# Does the tin exhaustion time still scale as $H^2/s^2$ in a 1 µm microbump?

## Question

I want the time after which a microbump has no free tin left. The tin layer has height $H$ and reacts with a metal A on $s$ equal faces ($s=1$ or $2$) to form a compound $\mathrm{A}_m\mathrm{Sn}_n$. If each compound layer thickens as $x^2=2kt$, I get

$$t_s^{(0)}=\frac{1}{2k}\left(\frac{H V_c}{s\,n\,V_{\rm Sn}}\right)^2 ,$$

where $V_{\rm Sn}$ is the molar volume of tin and $V_c$ is the volume of one mole of formula units of the compound. So two reacting faces finish four times sooner than one.

My fine-pitch joint has $H$ = 1 µm and is held at 100 °C. What bothers me is that the parabolic law makes the growth rate infinite at $t=0$, and a thin tin layer is used up while the compound is still thin. Which assumption produces the infinite rate? If I drop it, what is the first correction, how large is it for my joint, and does the factor of four survive?

## Answer

The assumption is **local equilibrium at the two interfaces of each compound layer**: the whole driving force is spent on diffusion through the layer, and none on moving atoms across its boundaries. Giving the interfaces a finite, linear response introduces one length $\lambda$ and multiplies your time by $1+2\lambda/x_s$, where $x_s$ is the final thickness of each compound layer. The relative correction is twice as large for two faces as for one, and it lowers your factor of four to a value between two and four.

### Premises and the tin balance

I keep the following premises.

- All phases are solid, the temperature $T$ is constant, and the layers are flat, so transport is one-dimensional.
- One compound forms, with fixed composition and molar volume. Its thickness is zero at $t=0$.
- Tin and A are pure, unstressed and insoluble in each other, and A does not run out.
- Tin is the moving species, and the layers stay in contact as the tin shrinks.

A compound layer of thickness $x$ contains $nx/V_c$ moles of tin per unit area. With $s$ such layers, the free tin that remains has thickness

$$h=H-\frac{s\,n\,V_{\rm Sn}}{V_c}\,x , \tag{1}$$

which vanishes when each layer has reached

$$x_s=\frac{H V_c}{s\,n\,V_{\rm Sn}} . \tag{2}$$

No rate law has entered, so Eq. (2) will survive unchanged. Your formula is $t_s^{(0)}=x_s^2/(2k)$, and its factor of four comes from $x_2=x_1/2$ together with the square in the growth law.

### Where the assumption enters

Let $G_{\rm A}$, $G_{\rm Sn}$ and $G_c$ be the molar Gibbs energies of the metal, the tin and the compound. Forming one mole of compound releases

$$g=mG_{\rm A}+nG_{\rm Sn}-G_c>0 .$$

In the tin layer, the chemical potential of tin is $\mu=G_{\rm Sn}$. Where the compound is in equilibrium with A, it obeys $mG_{\rm A}+n\mu=G_c$. The difference between these two values,

$$\Delta\mu=g/n ,$$

is the driving force available to each mole of tin. It is spent in three consecutive steps: entering the compound at the tin side ($\Delta\mu_a$), diffusing across it ($\Delta\mu_d$), and reacting with A at the far side ($\Delta\mu_b$). Hence

$$\Delta\mu=\Delta\mu_a+\Delta\mu_d+\Delta\mu_b . \tag{3}$$

Let $z$ run from the tin towards the metal, and let $c=n/V_c$ be the molar concentration of tin in the compound. I take the tin flux relative to the compound's lattice to be $J=-(cD/RT)\,d\mu/dz$, where $R$ is the gas constant. This relation defines the diffusion coefficient $D$, which I take as constant. A compound of fixed composition cannot store extra tin, so $J$ is the same at every $z$, and

$$J=\frac{cD}{RT}\,\frac{\Delta\mu_d}{x} . \tag{4}$$

Every $n$ moles of tin that arrive at the metal add a volume $V_c$ of compound, so $dx/dt=J/c$.

**The assumption is the next step: set $\Delta\mu_a=\Delta\mu_b=0$.** Equation (3) then gives $\Delta\mu_d=\Delta\mu$, and Eq. (4) becomes

$$\frac{dx}{dt}=\frac{k}{x},\qquad k=\frac{D\,\Delta\mu}{RT} , \tag{5}$$

which integrates to $x^2=2kt$. The infinite initial rate arises because a fixed drop $\Delta\mu$ is placed across a layer of vanishing thickness, while the interfaces are allowed to pass any flux at no cost.

### Dropping it

In place of equilibrium, let each interface pass a flux proportional to the drop across it:

$$J=\frac{c\,v_a}{RT}\,\Delta\mu_a=\frac{c\,v_b}{RT}\,\Delta\mu_b . \tag{6}$$

The constants $v_a$ and $v_b$ have the dimension of a velocity, and local equilibrium is the limit in which both are infinite. The interfaces store no tin, so the same $J$ appears in Eqs. (4) and (6). Solving these for the three drops and inserting them in Eq. (3) gives

$$\Delta\mu=\frac{RT\,J}{c}\left(\frac{1}{v_a}+\frac{x}{D}+\frac{1}{v_b}\right).$$

With $dx/dt=J/c$, the growth law becomes

$$\frac{dx}{dt}=\frac{k}{x+\lambda},\qquad \lambda=D\left(\frac{1}{v_a}+\frac{1}{v_b}\right). \tag{7}$$

The constant $k$ is the same as in Eq. (5). The new length $\lambda$ is the thickness of compound that takes the same drop as the two interfaces together. The initial rate is now finite and equals $u=k/\lambda$.

The share of the driving force spent at the interfaces is

$$\frac{\Delta\mu_a+\Delta\mu_b}{\Delta\mu}=\frac{\lambda}{x+\lambda} . \tag{8}$$

It starts at one and falls to one half at $x=\lambda$. Local equilibrium is therefore the approximation $x\gg\lambda$, which a layer growing from zero thickness violates at the start.

Integrating $(x+\lambda)\,dx=k\,dt$ from $x=0$ gives

$$x^2+2\lambda x=2kt,\qquad x=\sqrt{2kt+\lambda^2}-\lambda . \tag{9}$$

At long times the layer lags behind the parabolic value $\sqrt{2kt}$ by the constant $\lambda$, so the thickness lost at the start is not made up later.

### The corrected exhaustion time

Put $x=x_s$ in Eq. (9):

$$t_s=\frac{x_s^2}{2k}+\frac{x_s}{u}=t_s^{(0)}\,(1+\varepsilon_s), \tag{10}$$

$$\varepsilon_s=\frac{2\lambda}{x_s}=\frac{2\,s\,n\,V_{\rm Sn}\,\lambda}{H\,V_c} . \tag{11}$$

Equation (10) is linear in $\lambda$, so under the interface law (6) the first correction is the whole correction, and $\varepsilon_s$ need not be small. It is positive: for given $k$, your formula underestimates the time.

The factor 2 in Eq. (11) follows from adding up the time for each slice. A slice $dx$ costs $x\,dx/k$ for diffusion and $\lambda\,dx/k$ for the interfaces. Averaged over all slices, $x$ equals $x_s/2$, and $\lambda$ is to be compared with that mean thickness.

At the uncorrected time $t_s^{(0)}$, Eq. (9) gives $x=\sqrt{x_s^2+\lambda^2}-\lambda$. By Eq. (1), the tin still present at that moment has thickness

$$h_s=H\left(1+\frac{\varepsilon_s}{2}-\sqrt{1+\frac{\varepsilon_s^2}{4}}\right). \tag{12}$$

### What happens to the factor of four

A second reacting face halves $x_s$. This divides the diffusion term of Eq. (10) by four and the interface term by two, so $\varepsilon_2=2\varepsilon_1$ and

$$\frac{t_1}{t_2}=4\,\frac{1+\varepsilon_1}{1+2\varepsilon_1}=4-4\varepsilon_1+\frac{8\varepsilon_1^2}{1+2\varepsilon_1} . \tag{13}$$

The first correction to the ratio is $-4\varepsilon_1$. The ratio can also be written as $2+2/(1+2\varepsilon_1)$, which falls monotonically from four at $\varepsilon_1=0$ towards two as $\varepsilon_1\to\infty$.

The square law in the height changes in the same way. Since $t_s^{(0)}\propto H^2$ and $\varepsilon_s\propto 1/H$, the local exponent is

$$\frac{d\ln t_s}{d\ln H}=\frac{2+\varepsilon_s}{1+\varepsilon_s} , \tag{14}$$

which lies between one and two. One scaling survives: $H$ and $s$ enter through the combination $H/s$, so a two-sided joint of height $H$ runs out of tin at the same time as a one-sided joint of height $H/2$.

### Size of the correction in your joint

Take your height of 1 µm and your temperature of 100 °C, that is $T$ = 373.15 K. The other parameters below are **assumed**. They define a model joint, and the results belong to that model and not to a particular metal–tin pair.

| Assumed parameter | Value |
|---|---|
| Tin atoms per formula unit, $n$ | 5 |
| Molar volume of tin, $V_{\rm Sn}$ | 16 cm³/mol |
| Molar volume of compound, $V_c$ | 120 cm³/mol |
| Gibbs energy released, $g$ | 10 kJ/mol |
| Diffusion coefficient, $D$ | 2 nm²/s |
| Interface coefficient, $v_a$ | 0.04 nm/s |
| Interface coefficient, $v_b$ | 0.04 nm/s |

These give $\Delta\mu/RT$ = 0.645, $k$ = 1.29 nm²/s, $\lambda$ = 100 nm and $u$ = 0.0129 nm/s. Equations (2), (8), (10)–(12) and (14) then yield:

| Quantity | One face | Two faces |
|---|---|---|
| Final thickness $x_s$ (nm) | 1500 | 750 |
| Uncorrected time $t_s^{(0)}$ (h) | 242.4 | 60.6 |
| Added time $x_s/u$ (h) | 32.3 | 16.2 |
| Corrected time $t_s$ (h) | 274.7 | 76.8 |
| Correction $\varepsilon_s$ (%) | 13.3 | 26.7 |
| Tin left at $t_s^{(0)}$ (nm) | 64.4 | 124 |
| Interface share at $x_s$ (%) | 6.25 | 11.8 |
| Exponent of $H$ | 1.88 | 1.79 |

In the model, the two-sided joint lasts about a quarter longer than your formula says. The ratio $t_1/t_2$ is 3.58 instead of four, and the first-order estimate $4-4\varepsilon_1$ gives 3.47. The interface share at the end of the reaction is less than half of $\varepsilon_s$, so judging local equilibrium by the final state understates the error in the time.

The ratio $t_1/t_2$ falls from four towards two as the tin layer gets thinner, and the fall sets in at a greater height when $\lambda$ is larger. The curves show Eq. (13) against $H$ for the model's $\lambda$ of 100 nm and for assumed values of 10 and 1000 nm, with $n$ and the molar volumes held fixed. The ratio equals three where $x_1=4\lambda$, which in the model is at $H$ = 0.267 µm.

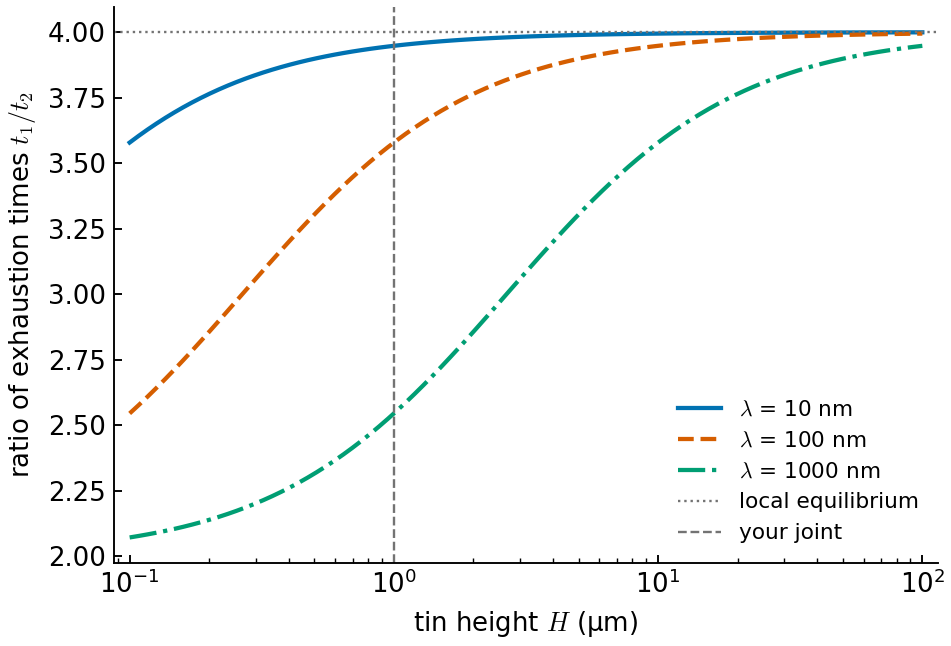

The size of the correction is set by $\lambda/H$, while $g$ cancels from it. Keeping the height and the molar volumes fixed and trying other assumed values of $\lambda$ gives:

| $\lambda$ (nm) | $\varepsilon_1$ (%) | $\varepsilon_2$ (%) | $t_1/t_2$ |
|---|---|---|---|
| 10 | 1.33 | 2.67 | 3.95 |
| 30 | 4 | 8 | 3.85 |
| 300 | 40 | 80 | 3.11 |
| 1000 | 133 | 267 | 2.55 |

To keep $\varepsilon_s$ below a tolerance $\delta$, Eq. (11) requires $\lambda<\delta x_s/2$. For $\delta$ = 10 %, your two-sided joint needs $\lambda$ below 37.5 nm. With the model's $\lambda$ of 100 nm, the same tolerance needs a tin height above 2.67 µm.

### If your $k$ came from a thicker layer

Suppose you obtained the growth constant from one thickness $x_{\rm ref}$, reached after a time $t_{\rm ref}$ at the same temperature with tin to spare. By Eq. (9), the parabolic law then returns the apparent value

$$k_{\rm app}=\frac{x_{\rm ref}^2}{2t_{\rm ref}}=\frac{k}{1+2\lambda/x_{\rm ref}} .$$

The corrected time and the time predicted with $k_{\rm app}$ are in the ratio

$$\frac{t_s}{x_s^2/(2k_{\rm app})}=\frac{1+2\lambda/x_s}{1+2\lambda/x_{\rm ref}} . \tag{15}$$

The error vanishes for $x_{\rm ref}=x_s$, and a thicker reference layer makes the prediction too short. For $x_{\rm ref}$ = 5.0 µm in the model, $k_{\rm app}$ is 3.85 % below $k$. The corrected time still exceeds the prediction by 8.97 % for one face and by 21.8 % for two.

### Finding $\lambda$ for your own joint

A one-sided and a two-sided joint of the same height determine both constants. Equation (10) gives $t_1=t_1^{(0)}+x_1/u$ and $t_2=t_1^{(0)}/4+x_1/(2u)$. Solving this pair,

$$k=\frac{x_1^2}{4\,(t_1-2t_2)},\qquad \lambda=\frac{x_1}{4}\,\frac{4t_2-t_1}{t_1-2t_2} . \tag{16}$$

The combination $4t_2-t_1$ equals $x_1/u$ and is zero under local equilibrium.

This reading of $\lambda$ uses the premise that the compound starts from zero thickness. If each reacting face already carries a thickness $x_0$, and $H$ is the free tin at that moment, Eq. (7) has to be integrated from $x_0$ to $x_0+x_s$:

$$t_s=\frac{x_s^2}{2k}\left[1+\frac{2(\lambda+x_0)}{x_s}\right]. \tag{17}$$

Equation (16) then returns the same $k$, but gives $\lambda+x_0$ in place of $\lambda$. The initial thickness must be subtracted before a ratio $t_1/t_2$ below four is attributed to the interfaces.